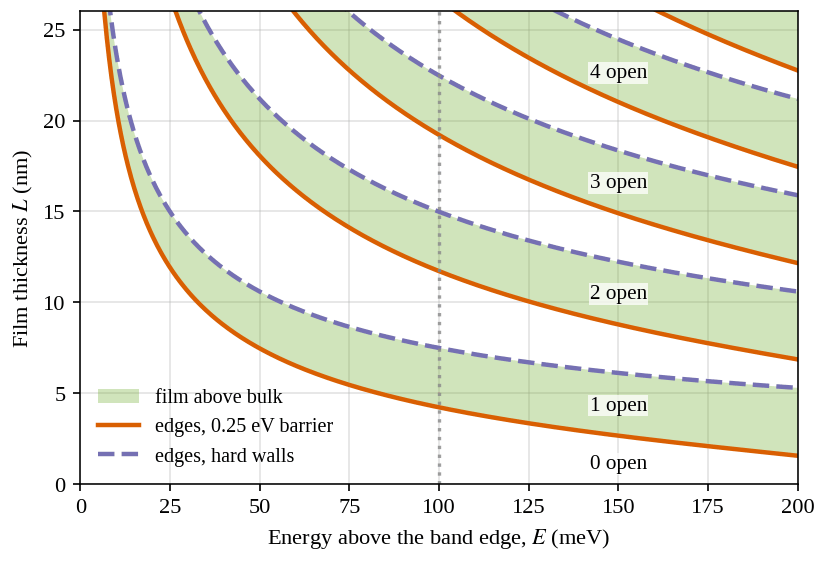

The purpose: a GaAs film between AlGaAs barriers whose density of states, per volume of film, beats bulk GaAs by at least 20% at 100 meV. Which thickness should be grown?

1. **Go up the dotted line and watch the colour change.** Each orange crossing opens one more subband, and the film jumps above the bulk. Each dashed crossing marks where the bulk, which grows smoothly with $L$ when measured in subband steps, has caught up. Green is therefore the region to aim for.

2. **Along this line, the green stretches are equally tall.** An electron reflected by a finite barrier enters it a little, which shifts the phase of its wave. At a given energy this shift is the same for every subband, so each opens at a thickness smaller by the same amount than between hard walls.

3. **Equal heights do not mean equal gains.** With $n$ subbands open, the film-to-bulk ratio is $D_n/L$, where $D_n$ is the height of the $n$th dashed curve at the chosen energy. The reason is that the bulk density is worth exactly $n$ subband steps at $L = D_n$ and is proportional to $L$ in these units. The same few nanometres thus matter most in the thinnest film.

4. **The 20% demand sets a ceiling in each band, $L = D_n/1.2$.**
   - First band: $7.5/1.2 \approx 6.2$ nm, well above the orange edge near 4.2 nm.
   - Second band: $15/1.2 = 12.5$ nm. Find the orange crossing below it: less than 1 nm of room remains.
   - Third band: $22.5/1.2 \approx 18.8$ nm. Compare this with the third orange crossing, and the band drops out.

5. **The two limits of the first band fail differently.** Above the ceiling the gain fades gradually. At the orange edge it is largest, but just below that edge no subband is open and the film has no states at 100 meV. Aiming for the maximum means growing at the edge of a cliff.

6. **So stay nearer the ceiling than the cliff: choose about 5.5 nm.** The ratio there is $7.5/5.5 \approx 1.4$. An error of 0.5 nm either way is tolerable: at 6 nm the ratio is still 1.25, and 5 nm is still well clear of the cliff. Now move left from the chosen point to the first orange curve: the subband edge lies roughly 25 meV lower, so a broadening of a few meV does little harm.

The orange curves assume a parabolic band and the same electron mass in film and barrier. The heavier mass in real AlGaAs shifts them, so recalculate the lower limit before growing anything thinner than 5 nm.